\section*{How do Trotter and Strang errors scale for an alternating spin chain?}

\textbf{Question.} I model a row of singly occupied silicon quantum dots as a spin-1/2 Heisenberg chain. I put the odd bonds in $A$, with exchange $J_A$, and the even bonds in $B$, with exchange $J_B$. How do the effective Hamiltonians of the Trotter and Strang steps depend on the step $\tau$, the ratio $J_B/J_A$, the time $t$ and the number of spins $N$? Where does one regime give way to the next?

\textbf{Answer.} Let $A=J_A\sum_{\rm odd}\mathbf S_j\cdot\mathbf S_{j+1}$ and likewise for $B$, with dimensionless spins and $J_A,J_B>0$. Since $\tau$ enters through $J\tau/\hbar$ alone,
\begin{equation}
H_{\rm eff}=J_A\,F\!\left(\frac{J_A\tau}{\hbar},\frac{J_B}{J_A},N\right).
\end{equation}

\textbf{Small steps.} Set $X=-iA\tau/\hbar$ and $Y=-iB\tau/\hbar$. The Baker--Campbell--Hausdorff series is
\begin{equation}
\ln(e^Xe^Y)=X+Y+\tfrac12[X,Y]+\tfrac1{12}[X,[X,Y]]+\tfrac1{12}[Y,[Y,X]]+\dots
\end{equation}
Its first commutator gives the Trotter result
\begin{equation}
H_{\rm T}=A+B-\frac{i\tau}{2\hbar}[A,B]+O(\tau^2).
\end{equation}
The Strang step is a conjugated Trotter step,
\begin{equation}
e^{X/2}e^Ye^{X/2}=e^{-X/2}\left(e^Xe^Y\right)e^{X/2}.
\end{equation}
Conjugating the series cancels $[X,Y]/2$ and changes the coefficient of $[X,[X,Y]]$ to $\frac1{12}-\frac14+\frac18=-\frac1{24}$. Hence
\begin{equation}
H_{\rm S}=A+B+\frac{\tau^2}{\hbar^2}\left(\frac{[A,[A,B]]}{24}-\frac{[B,[B,A]]}{12}\right)+O(\tau^4).
\end{equation}
There is no $\tau^3$ term, because reversing $\tau$ inverts the Strang step. The conjugation also shows that both steps have the same eigenvalues, so Trotter's first-order error is a change of basis that does not accumulate.

\textbf{Exchange ratio.} Four spins in an open row have two total-singlet states: both odd bonds singlet, or both triplet. With a suitable relative phase, this basis gives
\begin{equation}
A=-J_A\left(\tfrac12+\sigma_z\right),\qquad
B=J_B\left(-\tfrac14+\tfrac14\sigma_z+\tfrac{\sqrt3}{4}\sigma_x\right).
\end{equation}
Write $a=J_A\tau/\hbar$ and $b=J_B\tau/(2\hbar)$. Apart from a phase, one step is a product of two rotations with eigenvalues $e^{\pm i\Phi}$, where
\begin{equation}
\cos\Phi=\cos a\cos b+\tfrac12\sin a\sin b.
\end{equation}
Expanding to fourth order gives $\Phi^2=a^2+b^2-ab-a^2b^2/4+\dots$. With $r=J_B/J_A$, the gap $2\hbar\Phi/\tau$ therefore falls short of its $\tau\to0$ value by the fraction
\begin{equation}
\eta=\frac{a^2r^2}{8(4-2r+r^2)}\simeq
\begin{cases}
\dfrac{a^2r^2}{32}\left(1+\dfrac r2\right), & r\ll1,\\
\dfrac{a^2}{8}\left(1+\dfrac2r\right), & r\gg1,
\end{cases}
\end{equation}
for $a,b\ll1$. In both limits the weaker exchange sets the leading error. The leading asymptotes meet at $r=$ 2.

Expanding $\Phi^2$ to fourth order gives the four-spin gap shortfall, plotted as $\eta/a^2$ against $r$ at fixed $a$, with $a,b\ll1$, together with its two leading asymptotes. The shortfall first grows as $r^2$ and passes through the point where the asymptotes meet. It then overshoots the constant limit and returns to it from above.

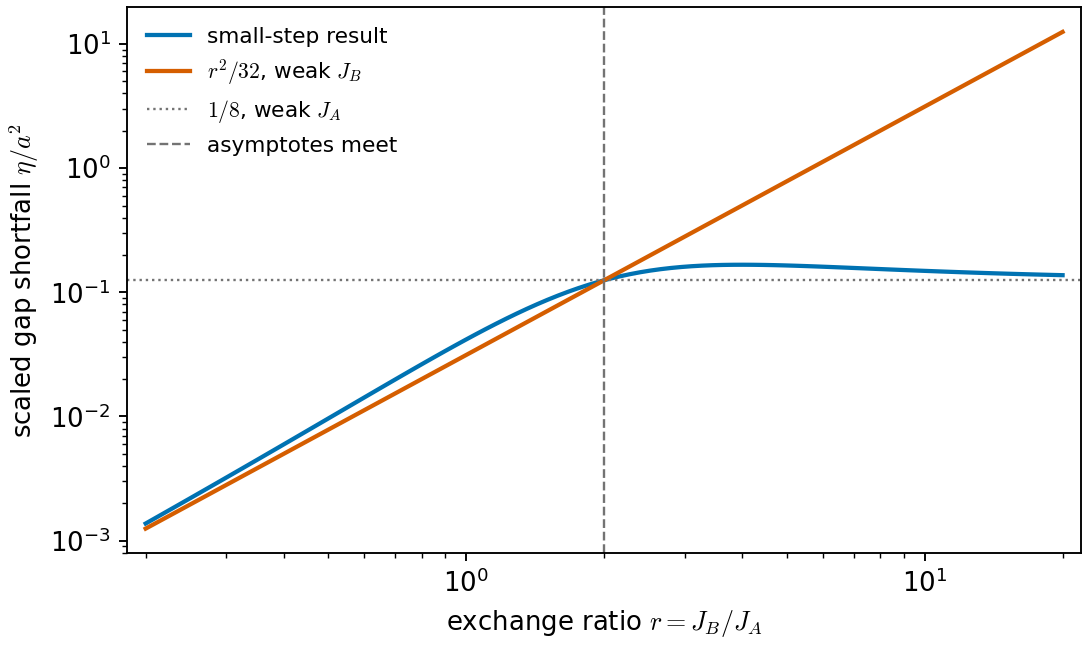

\textbf{Large steps.} For $J_A=J_B=J$ and $\theta=J\tau/\hbar$, the phase condition becomes
\begin{equation}
\cos\Phi=\cos^3(\theta/2),\qquad \eta\simeq\theta^2/24\quad(\theta\ll1).
\end{equation}
If $\theta=2\pi m+\delta$ with integer $m$, the step equals the step for $\delta$ up to a phase. For small $|\delta|$ it turns the state by $\sqrt3|\delta|(1-\delta^2/24)$, and at $\delta=0$ the spins stand still. The crossover from the regime around $\theta=0$ to that around $2\pi$ is the midpoint $\theta=\pi$.

\textbf{Long times.} In the four-spin model, Trotter's first-order term tilts the rotation axis by $\theta/2$, while the gap error builds up an angle $\sqrt3(Jt/\hbar)\theta^2/24$. They are equal at
\begin{equation}
t_*=\frac{4\sqrt3\,\hbar^2}{J^2\tau}.
\end{equation}
Before $t_*$ the tilt is larger; after it, the accumulated angle.

\textbf{Long rows.} Take even $N\ge4$ and equal exchange. Up to a constant, each bond has norm $J/2$ and touches at most two bonds of the other layer. Each double commutator thus contributes at most $2J^3$ per bond. With at most $N/2$ bonds per layer, the leading Strang error in the evolution operator obeys
\begin{equation}
\epsilon\le\frac{N}{8}\,\frac{Jt}{\hbar}\,\theta^2 .
\end{equation}
At fixed tolerance this bound allows $\tau\propto(Nt)^{-1/2}$, which takes a number of steps $\propto N^{1/2}t^{3/2}$.

\textbf{Numbers.} For an assumed exchange $J=$ 0.0001 meV, the four-spin gap shortfall is:

\begin{tabular}{cccc}
$\tau$ (ns) & $\theta$ & $\theta^2/24$ (\%) & from $\cos^3(\theta/2)$ (\%)\\ \hline
2 & 0.304 & 0.385 & 0.386\\
8 & 1.22 & 6.16 & 6.47\\
16 & 2.43 & 24.6 & 27.4
\end{tabular}

The step crossover lies at 20.7 ns, and the spins stand still at 41.4 ns. For $\tau=$ 2 ns, $t_*$ is 150 ns. For 20 spins, $t=$ 100 ns and $\epsilon=$ 0.01, the leading-order bound gives $\tau=$ 0.107 ns, or about 936 steps.